# One grain, halved twice

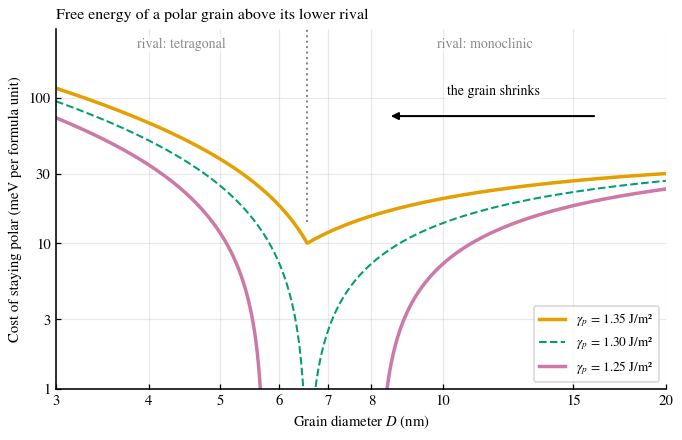

Follow a spherical grain from right to left in a model with round, hafnia-like parameters. The orange and pink curves differ only in the surface energy $\gamma_p$ of the polar phase. Read both at three diameters:

| $D$ (nm) | Orange (meV) | Pink (meV) | Difference (meV) |
|---|---|---|---|
| 20 | 30 | 24 | 6 |
| 10 | 20 | 7 | 13 |
| 5 | 38 | 12 | 26 |

Energies are per formula unit.

## What the last column knows

Each curve falls and rises again, yet their difference roughly doubles whenever the diameter halves. The rival changes between the last two rows, but it is the same for both curves and cancels. What remains is the extra surface energy, shared among the formula units: area over volume grows as $1/D$. So the difference is about $130/D$ meV, with $D$ in nm.

## Through the pink gap

The pink curve leaves the logarithmic axis in mid-journey, but the rule continues. Read the diameter and height of the orange kink, then subtract $130/D$ from that height. You get about $-10$ meV: here the pink grain's polar phase lies *below* both rivals. The missing stretch contains the sizes at which being polar is the equilibrium choice.